# Dead-time and averaging error in pulsed dynamic on-resistance

## Statement

Let the on-resistance of a transistor exceed its recovered value by $A\,e^{-t/\tau}$ at time $t$ after an off-state stress pulse. A measurement that waits for a dead time $t_d$ and then averages over a window of length $t_w$ reports, in place of $A$, the excess

$$
M=A\,H,\qquad H=e^{-t_d/\tau}\,\frac{\tau}{t_w}\left(1-e^{-t_w/\tau}\right). \tag{1}
$$

The reported fraction $H$ lies between 0 and 1 and falls to zero faster than $e^{-t_d/\tau}$ as $\tau\to0$. A trap of given amplitude whose time constant is sufficiently far below the dead time therefore gives a reading under any fixed detection threshold.

### Premises

**P1. Time origin and reference.** The stress ends and the transistor turns on at $t=0$. Its on-resistance is $R(t)=R_0+\Delta R(t)$, where the fully recovered value $R_0$ is known and constant.

**P2. Recovery.** For $t\ge0$ the excess is $\Delta R(t)=A\,e^{-t/\tau}$. The amplitude $A>0$ is the excess left at $t=0$ by the preceding stress history. The time constant $\tau>0$ does not change during the recovery and is not affected by the measurement.

**P3. Measurement.** A constant drain current $I$ flows, and the drain voltage is $V(t)=I\,R(t)$. Nothing is recorded before $t_d>0$. The voltage is averaged with uniform weight from $t_d$ to $t_d+t_w$, with $t_w>0$, and the average is divided by $I$. The reading $M$ is this quotient minus $R_0$.

**P4. Threshold.** An excess counts as detected when $M\ge\delta$, where $\delta>0$ is a fixed resistance. It is called invisible when $M<\delta$.

The dead time is counted to the start of the window. The centre of the window and its reduced length are

$$
t_m=t_d+\frac{t_w}{2},\qquad x=\frac{t_w}{\tau}.
$$

All logarithms are natural. Equation (1) and results (a) to (d) and (f) below rest on P1 to P3, and result (e) uses P4 as well.

### Results

**(a) Factorisation.** The reported fraction is the product of a dead-time factor $D$ and an averaging factor $G$:

$$
H=D\,G,\qquad D=e^{-t_d/\tau},\qquad G=\frac{1-e^{-x}}{x}. \tag{2}
$$

**(b) Bounds.** At fixed timing, $H$ rises strictly from 0 to 1 as $\tau$ goes from zero to infinity, and

$$
e^{-t_m/\tau}<H<e^{-t_d/\tau}\,\min\!\left(1,\frac{\tau}{t_w}\right). \tag{3}
$$

**(c) Effective sampling time.** The reading equals the instantaneous excess at a time $t_{\mathrm{eff}}$, defined by $H=e^{-t_{\mathrm{eff}}/\tau}$. This time lies in the first half of the window and satisfies

$$
t_m-\frac{t_w^2}{24\,\tau}<t_{\mathrm{eff}}<t_m. \tag{4}
$$

**(d) Relative error.** The fraction of the amplitude that is missed, $\varepsilon=(A-M)/A=1-H$, satisfies

$$
\frac{t_m}{\tau}-\frac{t_m^2+t_w^2/12}{2\tau^2}<\varepsilon<\frac{t_m}{\tau}. \tag{5}
$$

**(e) Detection limit.** For $A>\delta$, put $\Lambda=\ln(A/\delta)$. There is a single time constant $\tau_{\min}$ such that the recovery is detected for $\tau\ge\tau_{\min}$ and invisible for $\tau<\tau_{\min}$. It satisfies

$$
\max\!\left(\frac{t_d}{\Lambda},\;\frac{\delta}{A}\,t_w\right)<\tau_{\min}<\frac{t_m}{\Lambda}. \tag{6}
$$

**(f) Inversion.** Let $M_1$ and $M_2$ be readings of the same recovery, taken with the same window length at dead times $t_d$ and $t_d+s$, with $s>0$. Then

$$
\tau=\frac{s}{\ln(M_1/M_2)},\qquad A=M_1\,e^{t_d/\tau}\,\frac{t_w/\tau}{1-e^{-t_w/\tau}}. \tag{7}
$$

## Proof

### 1. The window average

By P3 the current is constant, so it can be taken out of the time integral of the voltage and cancels in the quotient. By P1 the constant $R_0$ averages to itself and cancels in the subtraction:

$$
M=\frac{1}{I\,t_w}\int_{t_d}^{t_d+t_w}I\,\bigl[R_0+\Delta R(t)\bigr]\,dt-R_0
=\frac{1}{t_w}\int_{t_d}^{t_d+t_w}\Delta R(t)\,dt. \tag{8}
$$

Insert P2. An antiderivative of $e^{-t/\tau}$ is $-\tau e^{-t/\tau}$, so

$$
M=\frac{A\,\tau}{t_w}\left[e^{-t_d/\tau}-e^{-(t_d+t_w)/\tau}\right].
$$

Taking the common factor $e^{-t_d/\tau}$ out of the bracket gives (1), and writing $t_w/\tau=x$ gives (2). The factor $D$ is the fraction of the excess that survives until the window opens. The factor $G$ is the ratio of the mean excess in the window to the excess at its opening.

### 2. The upper bound

The averaging factor can be written as

$$
G=\int_0^1 e^{-xv}\,dv,
$$

where $v=(t-t_d)/t_w$ is the position within the window. The integrand lies strictly between 0 and 1 for $v>0$, so $0<G<1$. The numerator of $G$ in (2) is less than 1, so also $G<1/x=\tau/t_w$. Multiplying the smaller of these two limits by $D$ gives the right-hand inequality of (3). In particular $H<1$, and the reading underestimates the amplitude.

The two factors act differently on a fast recovery. As $x\to\infty$ the product $xG=1-e^{-x}$ tends to 1, so averaging reduces the signal in proportion to $\tau$. The dead time reduces it exponentially in $1/\tau$. In the opposite limit $t_w\to0$, $G$ tends to 1 and the reading tends to $A\,e^{-t_d/\tau}$, so shortening the window does not remove the loss due to the dead time.

Of two windows that close at the same instant, the one that opens earlier gives the larger reading. It contains the other window together with an earlier interval, throughout which the decreasing excess is larger than anywhere in the other window.

### 3. The lower bound and the effective sampling time

Put $z=x/2$. Then $1-e^{-x}=2e^{-z}\sinh z$, and (2) becomes

$$
H=e^{-t_d/\tau}\,e^{-z}\,\frac{\sinh z}{z}=e^{-t_m/\tau}\,\frac{\sinh z}{z}. \tag{9}
$$

To bound the last factor, compare the two power series

$$
\frac{\sinh z}{z}=\sum_{k=0}^{\infty}\frac{z^{2k}}{(2k+1)!},\qquad
e^{z^2/6}=\sum_{k=0}^{\infty}\frac{z^{2k}}{6^k\,k!}.
$$

The first series begins with 1 and has positive terms, so its sum exceeds 1. With (9) this proves the left-hand inequality of (3).

The denominators of both series equal 1 at $k=0$. In passing from $k$ to $k+1$, the first is multiplied by $2(k+1)(2k+3)$ and the second by $6(k+1)$. These multipliers are equal for $k=0$, and the first is larger for every $k\ge1$. By induction $(2k+1)!\ge6^k\,k!$, with strict inequality for $k\ge2$. Comparing the series term by term and taking logarithms gives

$$
0<\ln\frac{\sinh z}{z}<\frac{z^2}{6}. \tag{10}
$$

The definition of the effective sampling time, applied to (9), reads

$$
t_{\mathrm{eff}}=-\tau\ln H=t_m-\tau\ln\frac{\sinh z}{z}.
$$

Since $\tau z^2/6=t_w^2/(24\tau)$, inequality (10) turns this into (4). The bound $H<e^{-t_d/\tau}$ gives $t_{\mathrm{eff}}>t_d$, which places $t_{\mathrm{eff}}$ in the first half of the window and completes (c).

### 4. Dependence on the time constant

The logarithm of (1) is

$$
\ln H=-\frac{t_d}{\tau}+\ln\frac{\tau}{t_w}+\ln\!\left(1-e^{-t_w/\tau}\right).
$$

Apply $\tau\,\partial/\partial\tau$ at fixed $t_d$ and $t_w$. The three terms give $t_d/\tau$, $1$ and $-x\,e^{-x}/(1-e^{-x})$, respectively. The logarithmic sensitivity of $H$ is therefore

$$
S\equiv\frac{\partial\ln H}{\partial\ln\tau}=\frac{t_d}{\tau}+1-\frac{x}{e^{x}-1}. \tag{11}
$$

For $x>0$ one has $e^x-1>x$, so the last fraction is less than 1 and $S>t_d/\tau>0$. Hence $H$ increases strictly with $\tau$.

As $\tau\to0$ the upper bound in (3) tends to zero, and so does $H$. As $\tau\to\infty$ the lower bound tends to 1, and because $H<1$, $H$ tends to 1 as well. This completes (b).

### 5. The relative error

Taylor's theorem with the Lagrange remainder gives $1-y<e^{-y}<1-y+y^2/2$ for $y>0$. With $y=t/\tau$ this is

$$
\frac{t}{\tau}-\frac{t^2}{2\tau^2}<1-e^{-t/\tau}<\frac{t}{\tau}.
$$

By (8), the window average of the middle expression is $\varepsilon$. The averages needed on the two sides are

$$
\frac{1}{t_w}\int_{t_d}^{t_d+t_w}t\,dt=t_m,\qquad
\frac{1}{t_w}\int_{t_d}^{t_d+t_w}t^2\,dt=t_m^2+\frac{t_w^2}{12}.
$$

Averaging preserves the inequalities, and (5) follows. To first order in $1/\tau$ the error is thus $(t_d+t_w/2)/\tau$, in which the dead time counts twice as much as an equal length of window.

Two timing rules follow for a tolerance $\varepsilon_0$ between 0 and 1. By (5), the condition

$$
t_d+\frac{t_w}{2}\le\varepsilon_0\,\tau \tag{12}
$$

is sufficient for $\varepsilon<\varepsilon_0$. By (3), $\varepsilon>1-e^{-t_d/\tau}$, so the condition $t_d<-\tau\ln(1-\varepsilon_0)$ is necessary for it, whatever the window length.

### 6. The detection limit

By P4 and (1), detection means $H\ge\delta/A$. If $A\le\delta$, this fails for every time constant, because $H<1$. If $A>\delta$, the number $\delta/A=e^{-\Lambda}$ lies between 0 and 1. Since $H$ is continuous and rises strictly from 0 to 1, the intermediate value theorem gives a single solution $\tau_{\min}$ of

$$
H(\tau_{\min})=e^{-\Lambda}, \tag{13}
$$

with detection at and above it and none below it.

Now evaluate (3) at $\tau=\tau_{\min}$. Its upper bound implies the first two of the following inequalities, and its lower bound is the third:

$$
e^{-\Lambda}<e^{-t_d/\tau_{\min}},\qquad
\frac{\delta}{A}<\frac{\tau_{\min}}{t_w},\qquad
e^{-t_m/\tau_{\min}}<e^{-\Lambda}.
$$

Taking logarithms in the first gives $\tau_{\min}>t_d/\Lambda$. The second gives $\tau_{\min}>t_w\delta/A$. Taking logarithms in the third gives $\tau_{\min}<t_m/\Lambda$. Together they are (6).

A trap with $\tau\le t_d/\Lambda$ is therefore invisible for every window length. This limit is proportional to the dead time and inversely proportional to the logarithm of $A/\delta$. Halving the dead time or squaring the ratio $A/\delta$ halves it.

The threshold condition can also be solved for the dead time. If $AG>\delta$, the inequality $A\,G\,e^{-t_d/\tau}\ge\delta$ is equivalent to

$$
t_d\le t_{d,\max}=\tau\ln\frac{A\,G}{\delta}. \tag{14}
$$

Finally, a reading below threshold implies $A<\delta/H(\tau)$. The right-hand side grows without limit as $\tau\to0$. Such a reading consequently sets no upper limit on the excess at turn-on unless a lower limit on $\tau$ is known.

### 7. Inversion and its sensitivity

The factor $G$ does not contain $t_d$. At a fixed window length, (1) therefore gives

$$
\ln M=\ln(AG)-\frac{t_d}{\tau}.
$$

As a function of the dead time, $\ln M$ is a straight line of slope $-1/\tau$, so the timing does not bias the time constant obtained from this slope. Extrapolating the line to zero dead time yields $AG$, which still contains the averaging factor.

Subtracting the values of the line at $t_d$ and $t_d+s$ gives $\ln(M_1/M_2)=s/\tau$, which is the first formula of (7). Solving (1) for $A$ gives the second.

To propagate errors in the two readings, take the timing as known and differentiate (7). The first formula gives

$$
d\ln\tau=-\frac{\tau}{s}\,\bigl(d\ln M_1-d\ln M_2\bigr).
$$

The second is $\ln A=\ln M_1-\ln H$, so by (11) $d\ln A=d\ln M_1-S\,d\ln\tau$. Eliminating $d\ln\tau$ gives

$$
d\ln A=(1+\kappa)\,d\ln M_1-\kappa\,d\ln M_2,\qquad \kappa=\frac{S\,\tau}{s}.
$$

Suppose that each reading is in error by at most $\delta$. The largest effect arises when the two errors have opposite signs, and to first order in $\delta$

$$
|d\ln\tau|\le\frac{\tau}{s}\left(\frac{\delta}{M_1}+\frac{\delta}{M_2}\right),\qquad
|d\ln A|\le(1+\kappa)\,\frac{\delta}{M_1}+\kappa\,\frac{\delta}{M_2}. \tag{15}
$$

Both readings are proportional to $e^{-t_d/\tau}$, and $\kappa$ increases with $t_d$. At fixed $s$ and $t_w$, both limits in (15) thus grow at least as fast as $e^{t_d/\tau}$.

### 8. Several trap populations

Replace P2 by a finite sum $\Delta R=\sum_i A_i\,e^{-t/\tau_i}$ with all $A_i>0$. The average (8) is linear in $\Delta R$, so step 1 applies to each term:

$$
M=\sum_i A_i\,H(\tau_i).
$$

The reported fraction of the total excess $\sum_i A_i$ is the mean of the $H(\tau_i)$ weighted by the amplitudes. Because $H$ increases with $\tau$, the ratio of a slower contribution to a faster one is larger in the reading than it is at turn-on. By (3), all populations with $\tau_i\le\tau_c$, for any chosen $\tau_c$, together contribute less than $e^{-t_d/\tau_c}$ times their summed amplitude.

## A channel model that leads to P2

Consider a two-dimensional electron gas of length $L$, width $W$ and constant mobility $\mu$, in series with a constant resistance $R_c$. Its sheet density is uniform and equals $n_0$ in the recovered state. With $q$ the elementary charge, the recovered channel resistance is $R_{\mathrm{ch}}=L/(q\mu n_0W)$, and $R_0=R_c+R_{\mathrm{ch}}$.

Let the stress leave excess negative charge in buffer traps, and let this charge remove a proportional sheet density $n_t$ from the channel, uniformly along it. Take the release to be of first order, with no recapture, so that $dn_t/dt=-n_t/\tau$. The depleted fraction of the channel is then

$$
u(t)=\frac{n_t(t)}{n_0}=\eta\,e^{-t/\tau},
$$

where the initial fraction $\eta$ is taken to lie between 0 and 1. The channel resistance is inversely proportional to the remaining density $n_0(1-u)$, so

$$
\Delta R=\frac{R_{\mathrm{ch}}}{1-u}-R_{\mathrm{ch}}=R_{\mathrm{ch}}\,\frac{u}{1-u}. \tag{16}
$$

The term of first order in $u$ is $R_{\mathrm{ch}}u$, which is P2 with $A=\eta R_{\mathrm{ch}}$.

The effect of the higher orders on the reading follows from inserting (16) into (8). Since $du/dt=-u/\tau$, an antiderivative of $u/(1-u)$ with respect to time is $\tau\ln(1-u)$. With $u_1=u(t_d)$ and $u_2=u(t_d+t_w)$, the reading of the full model is

$$
M_{\mathrm{ch}}=R_{\mathrm{ch}}\,\frac{\tau}{t_w}\,\ln\frac{1-u_2}{1-u_1}. \tag{17}
$$

Inside the window $0<u<u_1$, so the factor $1/(1-u)$ in (16) lies between 1 and $1/(1-u_1)$. Multiplying by $R_{\mathrm{ch}}u$ and averaging gives

$$
M<M_{\mathrm{ch}}<\frac{M}{1-u_1}, \tag{18}
$$

where $M$ is the reading (1) with $A=\eta R_{\mathrm{ch}}$. Equation (1) thus falls short of the full reading by a fraction of that reading smaller than $u_1$.

## Numerical illustration: a carbon-related buffer recovery

Take a model GaN transistor whose carbon-doped buffer holds one trap population, with an assumed recovery time constant $\tau$ = 10 s. The other assumed parameters are $R_{\mathrm{ch}}$ = 10 Ω, $R_c$ = 2 Ω, $\eta$ = 0.05 and a threshold $\delta$ = 0.005 Ω. All results below belong to this model. The first-order term of (16) serves as the recovery, so that $A$ = 0.500 Ω, $R_0$ = 12 Ω and $\Lambda$ = 4.61.

**Reading.** Let the measurement have $t_d$ = 3 s and $t_w$ = 8 s. Equation (2) gives $D$ = 0.741 and $G$ = 0.688, and hence $H$ = 0.510. The reading is $M$ = 0.255 Ω, which misses 49.0 % of the amplitude. The ratio of dynamic to recovered on-resistance is reported as 1.021, whereas its value at turn-on is 1.042.

The effective sampling time is 6.735 s, between the limits 6.733 s and 7.000 s set by (4). Keeping all orders of (16) gives, by (17), a reading of 0.262 Ω, below the limit of 0.265 Ω set by (18).

**Detection limit.** For this timing, (6) places $\tau_{\min}$ between 0.651 s and 1.52 s, and the solution of (13) is 1.13 s. The buffer recovery is detected, while a trap of the same amplitude with a time constant below 1.13 s would be invisible. With this window, (14) shows that the buffer recovery itself becomes invisible once the dead time exceeds 42.3 s.

The reported fraction $H$ is plotted against $\tau$ together with the two bounds (3), at fixed $t_d$ = 3 s and $t_w$ = 8 s. It follows the lower bound when the recovery is slow compared with the window, and the upper bound when it is fast. The curve falls steeply towards short time constants and crosses the threshold $\delta/A$ = 0.010 at $\tau_{\min}$ = 1.13 s.

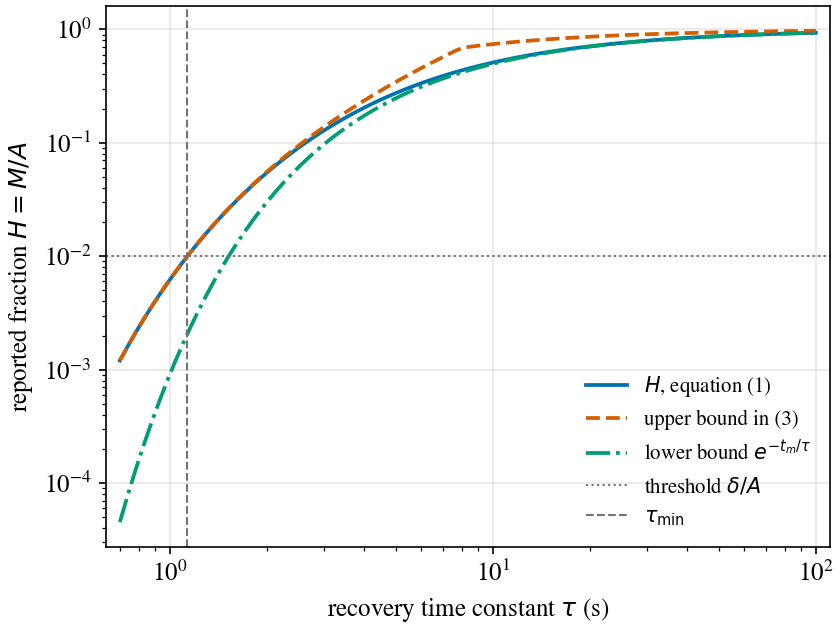

**Inversion.** A second window of the same length, opened $s$ = 12 s later than the first, reads $M_2$ = 0.0768 Ω. With the first reading as $M_1$, equation (7) returns $\tau$ = 10 s and $A$ = 0.500 Ω. Here $S$ = 0.647 and $\kappa$ = 0.539. By (15), reading errors of at most $\delta$ give first-order uncertainties of at most 7.1 % in $\tau$ and 6.5 % in $A$.

**Choice of timing.** By (12), the error stays below 1 % if the centre of the window lies no later than 0.100 s after turn-on. The table applies (1), (2) and (13) to the same recovery for four timings, of which the second is the one treated above.

| $t_d$ (s) | $t_w$ (s) | $D$ | $G$ | $H$ | $M$ (Ω) | $\tau_{\min}$ (s) |
|---|---|---|---|---|---|---|
| 0.05 | 0.1 | 0.995 | 0.995 | 0.990 | 0.495 | 0.0175 |
| 3 | 8 | 0.741 | 0.688 | 0.510 | 0.255 | 1.13 |
| 8 | 3 | 0.449 | 0.864 | 0.388 | 0.194 | 2.02 |
| 60 | 8 | 0.00248 | 0.688 | 0.00171 | 8.53 × 10⁻⁴ | 13.9 |

The first timing meets (12) with equality and misses 0.995 % of the amplitude. The second and third windows close at the same instant, and the one that opens earlier gives the larger reading, as shown in step 2. For the fourth timing, $t_d/\Lambda$ = 13.0 s exceeds the time constant of the buffer. The reading then lies below the threshold for every window length, although the excess at turn-on is 100 times that threshold.